# Finite-dose infiltration of a polymer film in a closed reactor

**Problem.** A closed reactor is loaded with a precursor vapour and a polymer film on a wafer. The precursor dissolves in the film, diffuses inward and binds irreversibly. Find the greatest depth that the dose can infiltrate, and the depth reached at time $t$.

## 1. Premises and conventions

The exposed film surface is the plane $x=0$, and $x$ increases into the film. The front depth is $X(t)$, with $X(0)=0$. All amounts are counted in molecules.

1. **Gas.** The precursor is an ideal gas of uniform partial pressure $p(t)$ in a fixed volume $V$ at temperature $T$, with $p(0)=p_0$. No precursor enters, leaks out or is consumed outside the film.
2. **Surface.** Gas and film surface are in equilibrium, with linear solubility (Henry's law): the mobile concentration at $x=0$ is $c(0,t)=S\,p(t)$. Thus $S$ is a number density per unit pressure.
3. **Binding.** The film contains $N$ binding sites per unit volume. Each site binds one molecule, irreversibly and so fast that the front is sharp. Behind it every site is filled; at and beyond it the mobile concentration is zero.
4. **Transport.** Mobile molecules diffuse along $x$ with a constant coefficient $D$. The exposed area $A$ is constant, the film does not swell, and the front does not reach the substrate.
5. **Dilute mobile species.** The ratio
$$\varepsilon=\frac{S p_0}{N}$$
is small, and the result is the leading order in $\varepsilon$. Section 6 shows how this premise justifies the two approximations made below.

## 2. Gas balance and the depth limit

The gas initially contains $p_0V/(k_BT)$ molecules. When the front is at $X$, the film has bound $NAX$ molecules. At leading order the mobile molecules in the film are left out of the count, so conservation gives

$$\frac{pV}{k_BT}+NAX=\frac{p_0V}{k_BT}.$$

Solving for the pressure,

$$p=p_0-\frac{k_BT\,A N}{V}\,X=p_0\left(1-\frac{X}{X_m}\right),\qquad
\boxed{X_m=\frac{p_0V}{k_BT\,A\,N}}.$$

Since $p\ge 0$, the depth cannot exceed $X_m$. This limit is the number of molecules initially in the gas, $p_0V/(k_BT)$, divided by the number of binding sites per unit depth, $AN$. It contains neither $D$ nor $S$.

Define the scaled depth $u=X/X_m$. Then

$$\frac{p}{p_0}=1-u .$$

## 3. Speed of the front

Behind the front no free sites remain, so the mobile species obeys $\partial c/\partial t=D\,\partial^2c/\partial x^2$. At leading order the time derivative is dropped, which leaves $\partial^2c/\partial x^2=0$. The solution with $c(0,t)=Sp$ and $c(X,t)=0$ is

$$c(x,t)=S\,p(t)\left(1-\frac{x}{X(t)}\right).$$

Fick's law gives the inward flux

$$J=-D\frac{\partial c}{\partial x}=\frac{D S p}{X}.$$

During $dt$ the front receives $JA\,dt$ molecules. To advance by $dX$ it must fill $NA\,dX$ sites. Equating the two amounts,

$$N\frac{dX}{dt}=\frac{D S p}{X}.$$

## 4. Integration

Insert $X=X_mu$ and $p=p_0(1-u)$:

$$N X_m\frac{du}{dt}=\frac{D S p_0(1-u)}{X_m u}.$$

Define the time scale and the scaled time

$$t_0=\frac{N X_m^2}{D S p_0},\qquad \tau=\frac{t}{t_0}.$$

The equation becomes

$$\frac{du}{d\tau}=\frac{1-u}{u},\qquad\text{or}\qquad \frac{u\,du}{1-u}=d\tau .$$

To integrate the left side, write

$$\frac{u}{1-u}=-1+\frac{1}{1-u}.$$

With $u=0$ at $\tau=0$,

$$\tau=\int_0^u\frac{w\,dw}{1-w}=\Big[-w-\ln(1-w)\Big]_0^u=-u-\ln(1-u).$$

Hence

$$\boxed{-u-\ln(1-u)=\frac{D S p_0\,t}{N X_m^2}}.$$

The left side rises continuously from zero to infinity as $u$ goes from 0 to 1. Each finite time therefore has one depth, and the limit $X_m$ is approached as $t\to\infty$.

**Explicit depth.** Exponentiating $\ln(1-u)=-u-\tau$ gives $(1-u)e^{u}=e^{-\tau}$. Set $q=u-1$, so that

$$q e^{q}=-e^{-1-\tau}.$$

Since $-1\le q<0$, the solution is the principal branch $W_0$ of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$ and $W_0\ge-1$:

$$u(\tau)=1+W_0\!\left(-e^{-1-\tau}\right).$$

## 5. From square-root growth to exponential saturation

**Early times.** Expanding the logarithm for small $u$,

$$\tau=\frac{u^2}{2}+\frac{u^3}{3}+\cdots .$$

Let $r=\sqrt{2\tau}$ and try $u=r+ar^2+\cdots$. The terms in $r^3$ require $a+1/3=0$, so

$$u=\sqrt{2\tau}-\frac{2\tau}{3}+\cdots .$$

The first term, in the original variables, is

$$X\simeq\sqrt{\frac{2DSp_0t}{N}} .$$

The volume $V$ has cancelled: this is the growth law at constant pressure $p_0$. The next term is negative because the gas is being depleted.

**Late times.** The relation $1-u=e^{-\tau-u}$ and the limit $u\to1$ give

$$1-u=\frac{p}{p_0}\simeq e^{-1-\tau}.$$

The remaining depth and the remaining pressure thus decay exponentially with time constant $t_0$. A direct balance confirms the rate. Near saturation the film takes up $A D S p/X_m$ molecules per unit time, so

$$\frac{dp}{dt}=-\frac{k_BT\,A D S}{V X_m}\,p=-\frac{p}{t_0},$$

where the last equality uses $k_BT\,A/V=p_0/(N X_m)$.

**Between the limits.** At equal depth, the front speed is $1-u$ times its value at constant pressure $p_0$. It has fallen to half that value at $u=1/2$, which is reached at $\tau=\ln2-1/2$.

**Effect of the dose.** Substituting $X_m$ into $t_0$ gives

$$t_0=\frac{p_0V^2}{N D S\,(k_BT\,A)^2}.$$

At fixed $V$, $T$, $A$, $N$, $D$ and $S$, doubling $p_0$ doubles both the depth limit and the time needed to reach a chosen fraction of it.

## 6. Check of the leading-order steps

**Mobile molecules in the balance.** The linear profile contains $ASpX/2$ mobile molecules. Their ratio to the molecules in the gas is

$$\frac{ASpX/2}{pV/(k_BT)}=\frac{k_BT\,A S X}{2V}=\frac{\varepsilon u}{2}.$$

This ratio is at most $\varepsilon/2$ throughout the process, so leaving out the mobile molecules is consistent at leading order.

**Time derivative in the diffusion equation.** Let $\xi=x/X$. Differentiating the linear profile and dividing by the diffusion scale $DSp/X^2$ gives

$$\frac{X^2}{DSp}\frac{\partial c}{\partial t}
=\frac{X^2}{Dp}\frac{dp}{dt}(1-\xi)+\frac{X}{D}\frac{dX}{dt}\,\xi .$$

The front equation gives $(X/D)\,dX/dt=\varepsilon(1-u)$. The pressure relation, with $t_0=X_m^2/(D\varepsilon)$, gives $(X^2/(Dp))\,dp/dt=-\varepsilon u$. Therefore

$$\frac{X^2}{DSp}\frac{\partial c}{\partial t}=-\varepsilon u(1-\xi)+\varepsilon(1-u)\xi=\varepsilon(\xi-u).$$

Both $\xi$ and $u$ lie between 0 and 1, so the magnitude is at most $\varepsilon$. The dropped term vanishes with $\varepsilon$, as premise 5 requires.

## 7. Numerical illustration: a polyester resist film on a wafer

Consider a model polyester resist film of thickness 600 nm on one face of a wafer. Its exposed area is 700 cm². The closed reactor has a gas volume of 5000 cm³, a temperature of 400 K and an initial precursor pressure of 100 Pa. The exposure lasts 120 s.

The material parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Binding-site density $N$ | 3 × 10²⁷ m⁻³ |
| Solubility $S$ | 3 × 10²³ m⁻³ Pa⁻¹ |
| Diffusion coefficient $D$ | 10⁻¹³ m² s⁻¹ |

The results below belong to this model.

**Dilution.** The parameters give $\varepsilon=Sp_0/N=$ 0.0100.

**Depth limit.** The gas initially holds 9.05 × 10¹⁹ molecules, and

$$X_m=\frac{p_0V}{k_BTAN}$$

equals 431 nm. This is less than the film thickness, so the front does not reach the substrate.

**Time scale.** The value of $t_0=NX_m^2/(DSp_0)$ is 186 s, and the exposure corresponds to $\tau=$ 0.646.

**Depth after the exposure.** The Lambert formula gives $u=$ 0.753, hence

$$X=uX_m$$

equals **325 nm**. The remaining precursor pressure, $p_0(1-u)$, is 24.7 Pa.

**Comparison with constant pressure.** The square-root law would give 490 nm for the same exposure. That exceeds $X_m$ and would require more precursor than the reactor contains.

Each curve of front depth against exposure time starts as a straight line of slope 1/2 on the logarithmic axes, the square-root law, and then levels off at its depth limit. The initial pressures are 25, 50 and 100 Pa, with $V$, $T$, $A$, $N$, $D$ and $S$ held at the values above. Doubling $p_0$ raises the early depth only by a factor $\sqrt2$ but doubles the final depth, which is approached later.

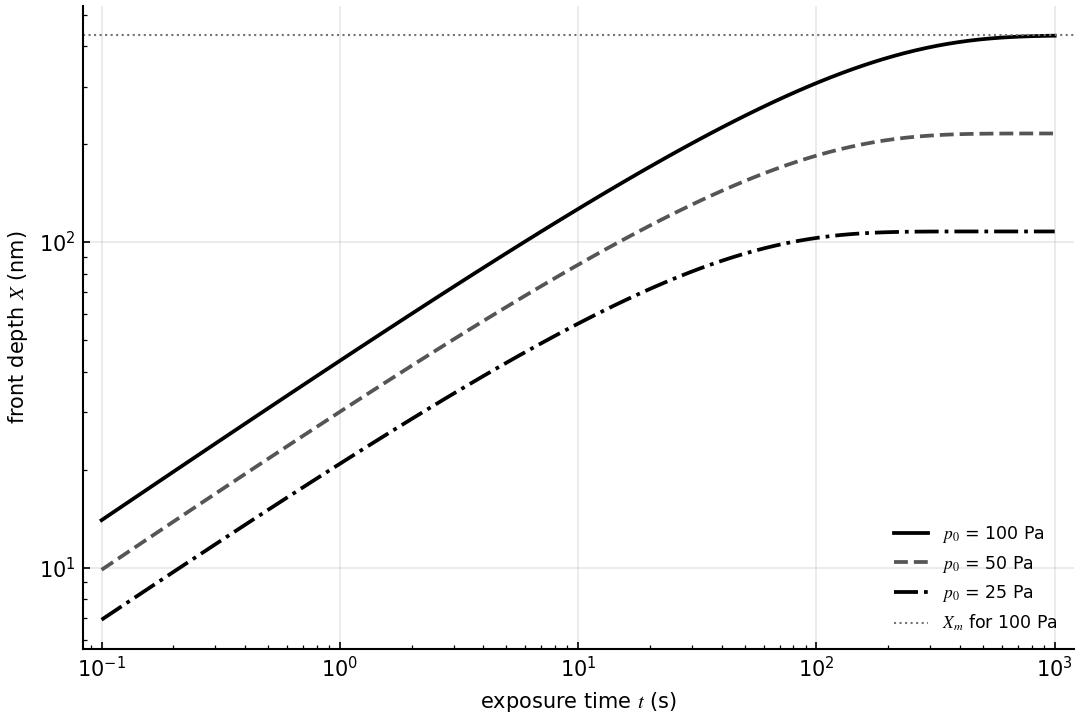

**Time to approach the limit.** Reaching $u=$ 0.95 takes $t_0[-u-\ln(1-u)]$, which is 380 s.